\section*{Noise floor of subset image correlation: a silicon microbeam}

\subsection*{Problem}

A single-crystal silicon beam lies along a $\langle110\rangle$ direction, which is the $y$ axis in the image of an optical microscope. Its length is $L=200\,\mu\mathrm{m}$, its thickness along $x$ is $h=4\,\mu\mathrm{m}$, and its depth along the optical axis is $b=5\,\mu\mathrm{m}$. One end is clamped to a support. The other carries a rigid pad, guided without friction so that it moves along $x$ without rotating. A force $P=2\,\mu\mathrm{N}$ acts on the pad along $x$. Treat the beam as a linear elastic Euler--Bernoulli beam in uniaxial stress, with the compiled stiffness constants $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (Oses 2018).

One pixel (px) corresponds to a length on the object given by the scale $p=200$~nm/px. A subset of $N\times N$ pixels, with $N=35$, is tracked on the pad. A second subset of the same size, sharing no pixel with the first, is tracked on the support. The deflection is the difference of their displacements, so that a shift of the whole stage along $x$ cancels. In each subset the noise-free image, in grey levels (gl), is assumed to be
\begin{equation}
F(x,y)=F_0+A\cos qx+B\cos q(x+y),\qquad q=\frac{2\pi}{\Lambda},
\label{eq:pattern}
\end{equation}
with $x$ and $y$ in pixels and the assumed values $F_0=128$~gl, $A=20$~gl, $B=15$~gl and $\Lambda=7$~px. The pattern extends beyond the subset and moves rigidly by less than $\Lambda/2$. Every pixel of every image carries independent Gaussian noise of zero mean and assumed standard deviation $s_n=2$~gl. The force, the dimensions and the scale are taken as free of error. The noise figures to be found belong to this model of the pattern and camera.

\begin{enumerate}
\item[(a)] Derive and evaluate the standard deviation $s_u$ of the displacement of one subset along $x$, found by least-squares matching of two images.
\item[(b)] Check that the noise is small in the sense that the derivation needs.
\item[(c)] Find the standard deviation when the displacement along $y$ is fitted as well.
\item[(d)] With the fit of (a), find the deflection, the force equivalent to its noise, and the relative standard deviation of Young's modulus obtained from one pair of images.
\item[(e)] One unloaded image is followed by $M=20$ loaded ones. Compare taking them all at the force $P$ with raising the force to $P$ in equal steps.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Matching needs a rule for shifting by part of a pixel.}
Write the $N^2$ grey levels of a subset as a vector, and let a dot denote the sum of products over its pixels. For a true displacement $u$ along $+x$, the reference image and the displaced image are
\begin{equation}
f=F(x,y)+n,\qquad g=F(x-u,y)+m,
\end{equation}
where $n$ and $m$ are the two noise vectors. The estimate of $u$ is the value of $v$, within $|v|<\Lambda/2$, that minimises
\begin{equation}
\Phi=\bigl|T(v)\,g-f\bigr|^2 .
\label{eq:cost}
\end{equation}
The operator $T(v)$ interpolates an image at the points $(x+v,y)$. We define it to multiply each discrete Fourier component along $x$ by $e^{ikv}$, where $k=2\pi l/N$ in $\mathrm{px}^{-1}$ and $l$ runs over the integers with $|l|\le(N-1)/2$. Since $N$ is odd, every $k$ has its partner $-k$, and $T$ is a real orthogonal matrix. It obeys $T(v+v')=T(v)T(v')$. Its derivative at $v=0$ is the antisymmetric matrix $D$ that differentiates along $x$.

\paragraph{``No interpolation bias'' is a statement about both signal and noise.}
The subset holds 5 whole periods of the pattern, and $q$ is below the sampling limit of $\pi\,\mathrm{px}^{-1}$. Thus $q$ is one of the wavenumbers $k$, and $T(u)$ turns the samples of $F(x-u,y)$ back into those of $F(x,y)$. Likewise $DF=F_x$, the vector of sampled values of $\partial F/\partial x$.

Because $T$ is orthogonal, the shifted noise $m'=T(u)m$ is again independent from pixel to pixel, with variance $s_n^2$. The noise therefore adds the same amount, $2N^2s_n^2$, to the mean of $\Phi$ at every $v$, and favours no fraction of a pixel over another.

\paragraph{The error is a projection of the noise on the gradient.}
Put $v=u+\varepsilon$. The residual in \eqref{eq:cost} becomes
\begin{equation}
T(\varepsilon)(F+m')-F-n\simeq\varepsilon F_x+m'-n ,
\end{equation}
where terms of order $\varepsilon^2$ and $\varepsilon m'$ have been dropped. The squared length of this vector is least when the vector is perpendicular to $F_x$. That condition gives
\begin{equation}
\varepsilon=\frac{F_x\cdot(n-m')}{G},\qquad
G=F_x\cdot F_x=\sum_{\text{pixels}}\Bigl(\frac{\partial F}{\partial x}\Bigr)^2 .
\label{eq:error}
\end{equation}
To this order the error has zero mean. The sum $G$ runs over all $N^2$ pixels and contains the derivative along the measured direction; the mean brightness $F_0$ does not enter it.

\paragraph{The factor $\sqrt2$ counts the noisy images.}
Each pixel contributes to \eqref{eq:error} an independent term of variance $2s_n^2(\partial F/\partial x)^2/G^2$, half from $n$ and half from $m'$. The variances add to $2s_n^2G/G^2$, so that
\begin{equation}
\boxed{\,s_u=\frac{\sqrt2\,s_n}{\sqrt G}\,}
\label{eq:floor}
\end{equation}
With a noise-free reference the term in $n$ is absent and the factor $\sqrt2$ disappears. The premises of \eqref{eq:floor} are a rigid translation with one unknown component, unchanged brightness, independent noise of equal variance in both images, interpolation without bias, and first order in the noise.

\paragraph{The result comes out in pixels.}
For the pattern \eqref{eq:pattern}, $F_x=-qA\sin qx-qB\sin q(x+y)$. Over whole periods each squared sine averages to $1/2$, and the product of the two sines sums to zero along $y$. With $q=0.898\,\mathrm{px}^{-1}$,
\begin{equation}
G=\tfrac12N^2q^2(A^2+B^2)=3.08 \times 10^{5}\ \mathrm{gl^2/px^2}.
\label{eq:G}
\end{equation}
The grey levels cancel in \eqref{eq:floor}, and the scale $p$ converts the result to a length on the object:
\begin{equation}
s_u=\frac{\sqrt2\times 2\ \mathrm{gl}}{555\ \mathrm{gl/px}}=0.00509\ \mathrm{px},
\qquad p\,s_u=1.02\ \mathrm{nm}.
\end{equation}
At a fixed pattern, $s_u$ falls as $1/N$. Multiplying the recorded grey levels by a common gain leaves it unchanged, since $s_n$ and $\sqrt G$ grow by the same factor.

\paragraph{(b) ``Small noise'' includes a condition that a larger subset does not relax.}
Orthogonality of $T$ gives $\Phi=\text{const}-2(F+n)\cdot T(\varepsilon)(F+m')$. Differentiating with respect to $\varepsilon$ and using the antisymmetry of $D$, we find the slope and curvature at the true displacement with no term dropped:
\begin{align}
-\tfrac12\Phi'(0)&=F_x\cdot(n-m')+n\cdot Dm',
\label{eq:slope}\\
\tfrac12\Phi''(0)&=G-F_{xx}\cdot(n+m')-n\cdot D^2m' .
\label{eq:curv}
\end{align}
Equation \eqref{eq:error} is the Newton step $-\Phi'(0)/\Phi''(0)$ with the first term of each line kept.

For any fixed matrix $Q$, the product $n\cdot Qm'$ has zero mean and variance $s_n^4\operatorname{tr}(Q^{\mathsf T}Q)$. It is uncorrelated with the terms linear in the noise, because $n$ and $m'$ are independent and have zero mean. The eigenvalues of $D$ are $ik$, each occurring $N$ times. The traces for $Q=D$ and $Q=D^2$ are therefore $N^2\kappa_2$ and $N^2\kappa_4$, where the means of $k^2$ and $k^4$ over the $N$ wavenumbers are
\begin{equation}
\kappa_2=\frac{\pi^2}{3}\Bigl(1-\frac1{N^2}\Bigr)\,\mathrm{px}^{-2},\qquad
\kappa_4=\frac{\pi^4}{15}\Bigl(1-\frac1{N^2}\Bigr)\Bigl(3-\frac7{N^2}\Bigr)\,\mathrm{px}^{-4}.
\end{equation}
In \eqref{eq:slope}, the ratio of the variance of the dropped term to that of the kept term is
\begin{equation}
\eta=\frac{s_n^2N^2\kappa_2}{2G}=\frac{s_n^2\kappa_2}{q^2(A^2+B^2)}=0.0261.
\end{equation}
In \eqref{eq:curv}, $|F_{xx}|^2=q^2G$ for our pattern, so the curvature has the relative standard deviation
\begin{equation}
\rho=\sqrt{q^2s_u^2+\frac{s_n^4N^2\kappa_4}{G^2}}=0.00499.
\end{equation}
Expanding the shifted pattern in $\varepsilon$ also requires a small phase error, and here $q\,s_u=0.00457$~rad. All three numbers are small compared with 1.

With the curvature replaced by its mean, the full slope \eqref{eq:slope} gives the standard deviation $s_u\sqrt{1+\eta}$, which exceeds \eqref{eq:floor} by 1.3\,\%. As $N$ grows, $\rho$ and $q\,s_u$ tend to zero, but $\eta$ tends to a constant. The condition $\eta\ll1$ compares the noise with the grey-level change per pixel, and enlarging the subset does not help to meet it. Parts (c) to (e) use the first-order theory.

\paragraph{The gradients in $G$ are those of the noise-free image.}
Differentiating the recorded image gives $Df=F_x+Dn$, whose squared length has the mean
\begin{equation}
\bigl\langle|Df|^2\bigr\rangle=G+s_n^2N^2\kappa_2=G\,(1+2\eta).
\end{equation}
Using this in place of $G$ counts noise as pattern and multiplies the predicted $s_u$ by $(1+2\eta)^{-1/2}=0.975$. Subtracting $s_n^2N^2\kappa_2$ from $|Df|^2$ gives an unbiased estimate of $G$.

\paragraph{(c) A second unknown uses up part of the pattern.}
With a shift along $y$ interpolated in the same way, the linearised residual is $\varepsilon_xF_x+\varepsilon_yF_y+m'-n$. Making it perpendicular to both gradients gives
\begin{equation}
H\begin{pmatrix}\varepsilon_x\\ \varepsilon_y\end{pmatrix}
=\begin{pmatrix}F_x\cdot(n-m')\\ F_y\cdot(n-m')\end{pmatrix},\qquad
H=\begin{pmatrix}F_x\cdot F_x&F_x\cdot F_y\\ F_x\cdot F_y&F_y\cdot F_y\end{pmatrix}.
\end{equation}
The right-hand side of the linear system has covariance $2s_n^2H$, so the errors have covariance $2s_n^2H^{-1}$. The standard deviation along $x$ becomes
\begin{equation}
s_u^{(2)}=\frac{\sqrt2\,s_n}{\sqrt{H_{xx}-H_{xy}^2/H_{yy}}},
\end{equation}
which equals \eqref{eq:floor} when $H_{xy}=0$ and is larger otherwise. Here $F_y=-qB\sin q(x+y)$, so $H_{xx}=G$ and $H_{xy}=H_{yy}=N^2q^2B^2/2$. The difference under the root is $N^2q^2A^2/2$, and
\begin{equation}
\frac{s_u^{(2)}}{s_u}=\frac{\sqrt{A^2+B^2}}{A}=1.25,\qquad
p\,s_u^{(2)}=1.27\ \mathrm{nm}.
\end{equation}
The amplitude $B$ has dropped out of $s_u^{(2)}$. The oblique cosine responds to the sum of the two displacements, so it says nothing about the one along $x$ once the one along $y$ is free.

\paragraph{(d) The modulus is the one along the beam.}
A uniaxial stress $\sigma$ along $[110]$ has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$ in the cubic axes. In terms of the compliances $S_{ij}$, the strain along $[110]$ is $(S_{11}+S_{12})\sigma/2+S_{44}\sigma/4$. Inverting the cubic stiffness matrix then gives
\begin{equation}
\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}},
\qquad E=169\ \mathrm{GPa}.
\end{equation}
Let $s$ be the distance from the clamp. The deflection $w(s)$ obeys $w''''=0$, with $w(0)=w'(0)=w'(L)=0$ and $w(L)=\delta$, so $w=\delta\,(3s^2/L^2-2s^3/L^3)$. The end force is $P=-EIw'''=12EI\delta/L^3$, with $I=bh^3/12$. The stiffness and deflection are
\begin{equation}
K=\frac{Ebh^3}{L^3}=6.76\ \mathrm{N/m},\qquad
\delta=\frac PK=296\ \mathrm{nm}.
\end{equation}
This is 1.48~px, within the half period allowed for the search.

\paragraph{A difference of two subsets brings a second $\sqrt2$.}
The two subsets share no pixel, so their errors are independent and their variances add:
\begin{equation}
s_\delta=\sqrt2\,p\,s_u=1.44\ \mathrm{nm},\qquad
K s_\delta=9.74\ \mathrm{nN}.
\end{equation}
The force $Ks_\delta$ deflects the beam by one standard deviation of the reading. A modulus inferred from the reading is $E=PL^3/(bh^3\delta)$. To first order in $s_\delta/\delta$, its relative standard deviation is
\begin{equation}
\frac{s_E}{E}=\frac{s_\delta}{\delta}=0.487\,\%.
\end{equation}

\paragraph{(e) Readings that share a reference are correlated.}
Number the images $j=0,\dots,M$, with $j=0$ the reference. Let $e_j$ be the projection $F_x\cdot(\text{noise})/G$ for the pad minus that for the support, with the noise of image $j$ shifted back as in (a). The $e_j$ are independent, each of variance $2s_n^2/G=s_u^2$. By \eqref{eq:error}, the deflection read from image $j$ has the error $p\,(e_0-e_j)$. Any two loaded readings share $e_0$ and have the correlation coefficient $1/2$.

Averaging $M$ readings at the same force reduces the variance of their own noise and leaves $e_0$ untouched:
\begin{equation}
s_{\delta,\mathrm{mean}}=p\,s_u\sqrt{1+\frac1M}=1.04\ \mathrm{nm},\qquad
\frac{s_E}{E}=0.353\,\%.
\end{equation}
As $M$ grows, this standard deviation approaches $p\,s_u$, an improvement on one pair of images by the factor $\sqrt2$.

\paragraph{A fitted intercept removes the shared error.}
Now take image $j$ at the force $jP/M$. Fit a straight line with a free intercept to the $M+1$ readings $\delta_j$, including $\delta_0=0$. Since $\sum_j(j-M/2)^2=M(M+1)(M+2)/12$, the least-squares slope times $P$ is
\begin{equation}
\hat\delta=\sum_{j=0}^{M}a_j\delta_j,\qquad a_j=\frac{12\,(j-M/2)}{(M+1)(M+2)} .
\end{equation}
The weights sum to zero, so the common term $p\,e_0$ cancels and the error is $-p\sum_ja_je_j$. The reference now enters as one image among $M+1$. The variance is $p^2s_u^2\sum_ja_j^2$, which gives
\begin{equation}
s_{\delta,\mathrm{ramp}}=p\,s_u\sqrt{\frac{12M}{(M+1)(M+2)}}=0.734\ \mathrm{nm},\qquad
\frac{s_E}{E}=0.248\,\%.
\end{equation}
For $M=1$ the formula returns the result of (d). For $M=20$ the ramp gives a smaller standard deviation than the limit $p\,s_u$ of averaging against a single reference.

Removing the shared error $e_0$ with a fitted intercept pays off only when there are enough images, as the plot of $s_{\delta,\mathrm{mean}}$ and $s_{\delta,\mathrm{ramp}}$ against $M$ shows for fixed $p\,s_u=1.02$~nm, with the curves drawn continuously between whole values of $M$. Both start from the single-pair value of 1.44~nm, and averaging at the full force is at first the better choice. It levels off towards $p\,s_u$, however, while the ramp keeps improving and gives the smaller standard deviation from $M=8$ on.

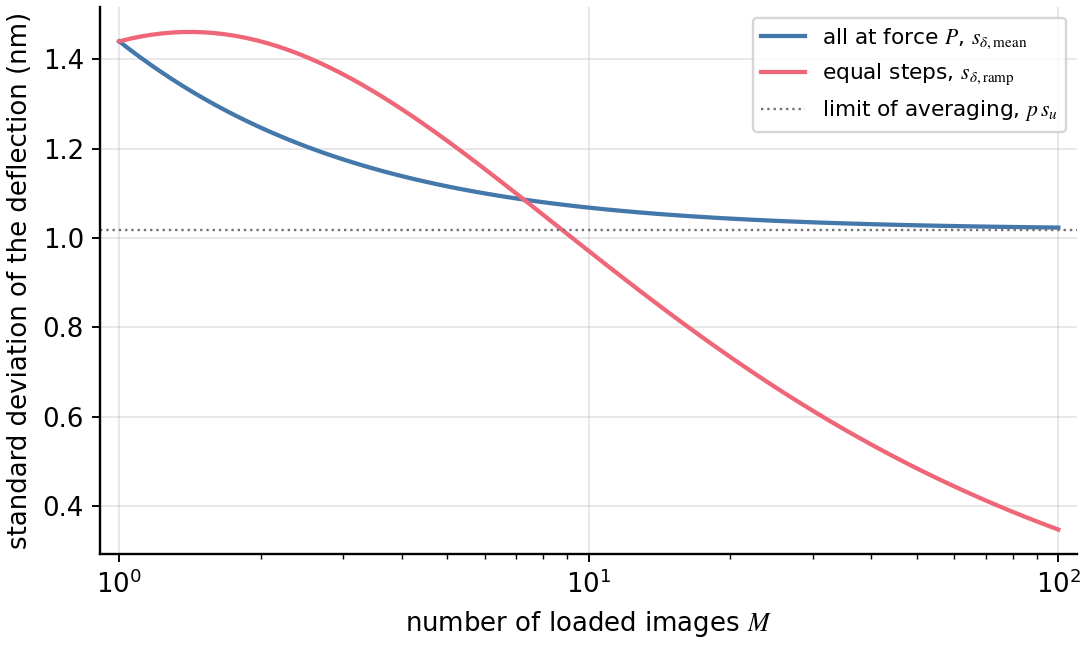

